# Sticking probability from a TEOS oxide liner in a deep via

## The readings

An oxide liner grown from TEOS covers the wall of a round through-silicon via. Its thickness has been read near the mouth, at half depth and at the foot of the wall. The readings below are made up for this exercise and rounded as data are. The stated uncertainties are independent standard errors.

| Quantity | Symbol | Value | Standard error |
|---|---|---|---|
| Via depth | $L$ | 100 µm | 1 µm |
| Via diameter | $d$ | 10 µm | 0.2 µm |
| Liner at the mouth | $h_0$ | 151 nm | 2 nm |
| Liner at half depth | $h_m$ | 113 nm | 2 nm |
| Liner at the foot | $h_L$ | 100 nm | 2 nm |
| Deposition time | $t$ | 1800 s | taken as exact |

Two parameters are sought: the sticking probability $s$ of the film-forming species, and the flux $\Gamma_0$ with which that species strikes the wall at the mouth.

The model has one such species and rests on these premises:

- Molecules fly from wall to wall without colliding with each other.
- A molecule that strikes the wall reacts with probability $s$. Otherwise it leaves in a direction drawn from the cosine law.
- $s$ is small and the same everywhere, and the aspect ratio $A=L/d$ is large.
- The bore keeps its initial shape, and the flux is steady.
- Loss at the floor is neglected at first and restored later.
- The mouth reading represents the boundary value $\Gamma(0)=\Gamma_0$.

## From wall exchange to diffusion

Let $\Gamma(z)$ be the number of molecules striking unit wall area per unit time at depth $z$. Describe a departing molecule by its angle $\alpha$ to the via axis and by the angle $\psi$ between its cross-sectional direction and the inward normal. The cosine law gives the probability

$$
dP=\frac{1}{\pi}\sin^2\!\alpha\,\cos\psi\;d\alpha\,d\psi,\qquad 0<\alpha<\pi,\quad -\tfrac{\pi}{2}<\psi<\tfrac{\pi}{2}.
$$

Seen along the axis, the flight is a chord of length $d\cos\psi$. The axial displacement is therefore $\zeta=d\cos\psi\cot\alpha$. Its mean vanishes by symmetry, and its mean square is

$$
\langle\zeta^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\psi\,d\psi\int_0^{\pi}\cos^2\alpha\,d\alpha
=\frac{d^2}{\pi}\cdot\frac43\cdot\frac{\pi}{2}=\frac{2d^2}{3}.
$$

Away from the ends, every molecule that arrives at $z$ has left another part of the wall, so

$$
\Gamma(z)=(1-s)\,\langle\Gamma(z+\zeta)\rangle .
$$

Let $s$ tend to zero while $A^2s$ stays fixed. The flux then varies on the scale of $L$, which is much longer than $d$. Since $\zeta$ has zero mean and a finite mean square, the leading change of the average is $\tfrac12\langle\zeta^2\rangle\Gamma''$. To leading order in $s$,

$$
\frac{d^2}{3}\,\Gamma''=s\,\Gamma .
$$

The floor condition needs the net number $Q$ of molecules crossing a plane towards the floor per unit time. Let $P(u)$ be the probability that $\zeta>u$. Molecules leaving the wall at a distance $u$ from the plane cross it with this probability, from either side:

$$
Q=\pi d\int_0^\infty P(u)\,[\Gamma(z-u)-\Gamma(z+u)]\,du
\simeq-2\pi d\,\Gamma'\int_0^\infty uP(u)\,du .
$$

The last integral equals $\tfrac14\langle\zeta^2\rangle=d^2/6$, which gives

$$
Q=-\frac{\pi d^3}{3}\,\Gamma' .
$$

A floor without loss requires $Q(L)=0$, hence $\Gamma'(L)=0$. With $\Gamma(0)=\Gamma_0$ the solution is

$$
\frac{\Gamma(z)}{\Gamma_0}=\frac{\cosh[\varphi(1-z/L)]}{\cosh\varphi},\qquad \varphi=A\sqrt{3s},
$$

and the flux at the bottom relative to the mouth is

$$
\boxed{\;r=\frac{\Gamma(L)}{\Gamma_0}=\frac{1}{\cosh\!\left(A\sqrt{3s}\right)}\;}
$$

For small $A^2s$ this becomes $r\simeq1-\tfrac32A^2s$. At $A^2s=1/10$ the ratio is 0.867; at $A^2s=1$ it is 0.343. Coverage is thus lost when $A^2s$ is of order one.

## Inverting the readings

Let each reacted molecule add one formula unit of oxide, and let the film contain $N$ formula units per volume. The local thickness is

$$
h(z)=\frac{s\,\Gamma(z)\,t}{N}.
$$

The factors $s$, $t$ and $N$ cancel in a ratio of thicknesses, so $r=h_L/h_0$. Inverting the boxed result gives

$$
\varphi=\operatorname{arcosh}\frac{h_0}{h_L},\qquad
s=\frac{\varphi^2}{3A^2},\qquad
\Gamma_0=\frac{N h_0}{s\,t}.
$$

The readings give $A$ = 10, $r$ = 0.662 and $\varphi$ = 0.971. The inferred sticking probability is $s$ = 0.00314.

The flux also needs the film density. With an assumed $N$ of 2.2 × 10²² $\mathrm{cm^{-3}}$, it is $\Gamma_0$ = 5.87 × 10¹⁶ $\mathrm{cm^{-2}\,s^{-1}}$. The value of $s$ does not depend on $N$.

## How data errors carry through

For small errors, differentiate $\cosh\varphi=1/r$:

$$
\sinh\varphi\;\delta\varphi=-\frac{\delta r}{r^2}
\quad\Longrightarrow\quad
\delta\varphi=-\frac{1}{\tanh\varphi}\,\frac{\delta r}{r}.
$$

Since $\ln s=2\ln\varphi-2\ln A-\ln3$,

$$
\frac{\delta s}{s}=G\left(\frac{\delta h_0}{h_0}-\frac{\delta h_L}{h_L}\right)-2\,\frac{\delta A}{A},
\qquad G=\frac{2}{\varphi\tanh\varphi}.
$$

Here $G$ = 2.75: this is the factor by which a relative error in the thickness ratio is magnified in $s$. For small $\varphi$ it grows as $2/\varphi^2$, so a nearly uniform liner says little about $s$.

Independent errors add in quadrature:

$$
\left(\frac{\sigma_s}{s}\right)^2=G^2\left[\left(\frac{\sigma_h}{h_0}\right)^2+\left(\frac{\sigma_h}{h_L}\right)^2\right]
+4\left[\left(\frac{\sigma_L}{L}\right)^2+\left(\frac{\sigma_d}{d}\right)^2\right].
$$

The thickness readings contribute 6.6 % and the geometry 4.5 %. Together they give 8.0 %, or

$s$ = 0.00314 ± 2.5 × 10⁻⁴.

The flux $\Gamma_0$ contains $h_0$ twice: once directly and once through $s$. Its error must therefore be written in terms of the original readings:

$$
\frac{\delta\Gamma_0}{\Gamma_0}=(1-G)\frac{\delta h_0}{h_0}+G\,\frac{\delta h_L}{h_L}+2\,\frac{\delta A}{A},
$$

with $N$ and $t$ held fixed. The standard error is 7.5 %. Treating $s$ and $h_0$ as independent would give 8.1 %, because it would miss the partial cancellation in $1-G$.

## Testing the profile with the third reading

The half-depth reading has not been used yet. At $z=L/2$ the model gives $\cosh(\varphi/2)/\cosh\varphi$. With $\cosh^2(\varphi/2)=(1+\cosh\varphi)/2$ and $\cosh\varphi=h_0/h_L$, the parameters drop out:

$$
h_m^{\text{model}}=\sqrt{\frac{h_L\,(h_0+h_L)}{2}} .
$$

The prediction is 112.0 nm, and the reading minus the prediction is 1.0 nm. The standard error $\sigma_\Delta$ of this difference follows from the two partial derivatives of the prediction:

$$
\sigma_\Delta=\sigma_h\sqrt{1+\left(\frac{h_L}{4h_m^{\text{model}}}\right)^2+\left(\frac{h_0+2h_L}{4h_m^{\text{model}}}\right)^2}.
$$

It amounts to 2.6 nm. The difference lies within one standard error, so the third reading is consistent with the profile.

The half-depth reading lies close to the curve fixed by the mouth and foot readings, while halving or doubling $s$ moves the curve clearly away from both deeper readings. The curves show the model thickness $h(z)$ for the inferred $s$ = 0.00314, for half and for twice that value, with $L$ = 100 µm, $d$ = 10 µm and the mouth thickness $h_0$ = 151 nm held fixed.

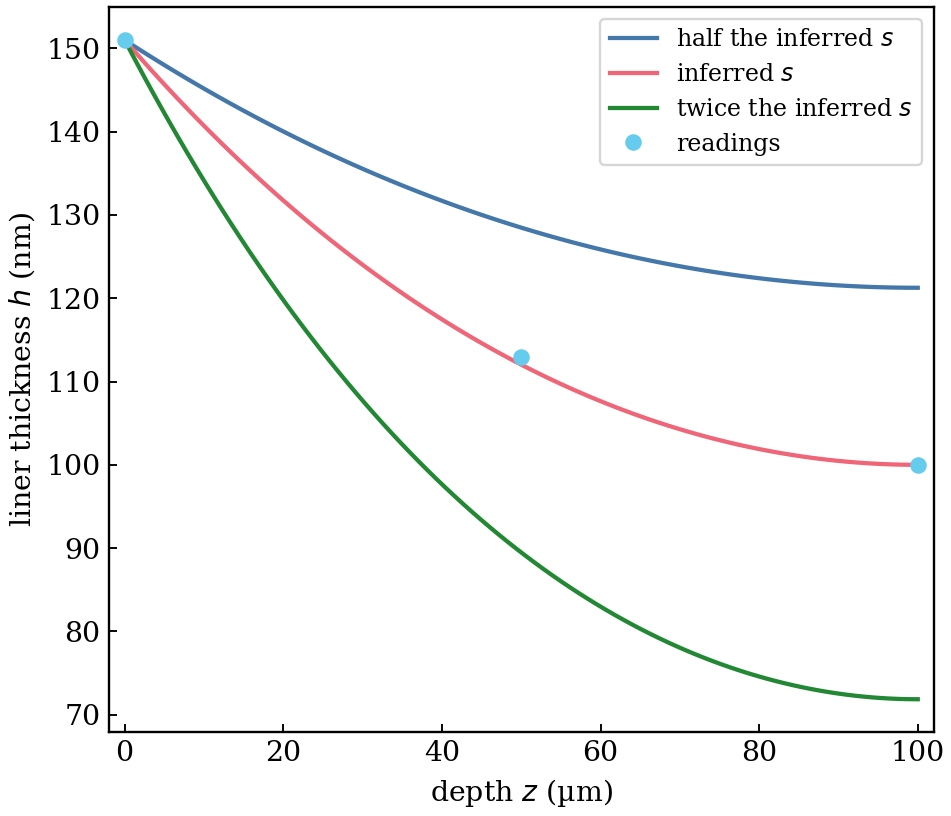

## Two premises that shift the answer

**Loss at the floor.** Let the floor have the same sticking probability as the wall. The flow reaching it is then consumed there:

$$
-\frac{\pi d^3}{3}\Gamma'(L)=\frac{\pi d^2}{4}\,s\,\Gamma(L).
$$

The solution of the same diffusion equation with this condition has

$$
\frac{1}{r}=\cosh\varphi+\frac{\varphi}{A}\,\frac{\sinh\varphi}{4} .
$$

To first order in $1/A$, the right side is $\cosh[\varphi(1+A^{-1}/4)]$. At fixed $r$, the inferred $\varphi$ falls by the fraction $A^{-1}/4$ and $s$ by $A^{-1}/2$. Solving the full equation numerically multiplies $s$ by 0.953.

**Narrowing of the bore.** Since $s=\varphi^2d^2/(3L^2)$, a smaller diameter lowers the inferred $s$. As a deliberately strong case, take the final mouth thickness off the wall everywhere and for the whole deposition. The diameter becomes $d-2h_0$, and $s$ is multiplied by $(1-2h_0/d)^2$ = 0.941.

With both changes made together, the readings give $s$ = 0.00282, a reduction of 10 %. This exceeds the standard error from the data. The quoted error bar therefore belongs to the model with a loss-free floor and a fixed bore; it does not cover a change of these premises.

## Choosing a better test via

Suppose that $h_0$ and its error stay the same while $A$ is varied. The thickness part of the relative error in $s$ is

$$
\frac{2\sigma_h}{h_0}\,\frac{\sqrt{1+\cosh^2\varphi}}{\varphi\tanh\varphi}.
$$

It diverges for small $\varphi$, where the liner is too uniform, and for large $\varphi$, where the foot is too thin to read well. Numerical minimisation between $\varphi$ = 0.5 and $\varphi$ = 4 gives $\varphi$ = 1.59, or $A^2s$ = 0.840. With the inferred $s$, this corresponds to an aspect ratio of 16.3. The best test via is deeper than the present one, at the same diameter.

## Predicting a via twice as deep

Doubling $A$ at unchanged $d$ and $s$ doubles $\varphi$. From $\cosh2\varphi=2\cosh^2\varphi-1$,

$$
r_{\text{deep}}=\frac{r^2}{2-r^2},\qquad
\frac{\delta r_{\text{deep}}}{r_{\text{deep}}}=\frac{4}{2-r^2}\,\frac{\delta r}{r}.
$$

The predicted bottom-to-mouth ratio is 0.281 ± 0.017. Neither $s$ nor the measured aspect ratio enters this prediction, so the geometric error cancels when the depth is exactly doubled.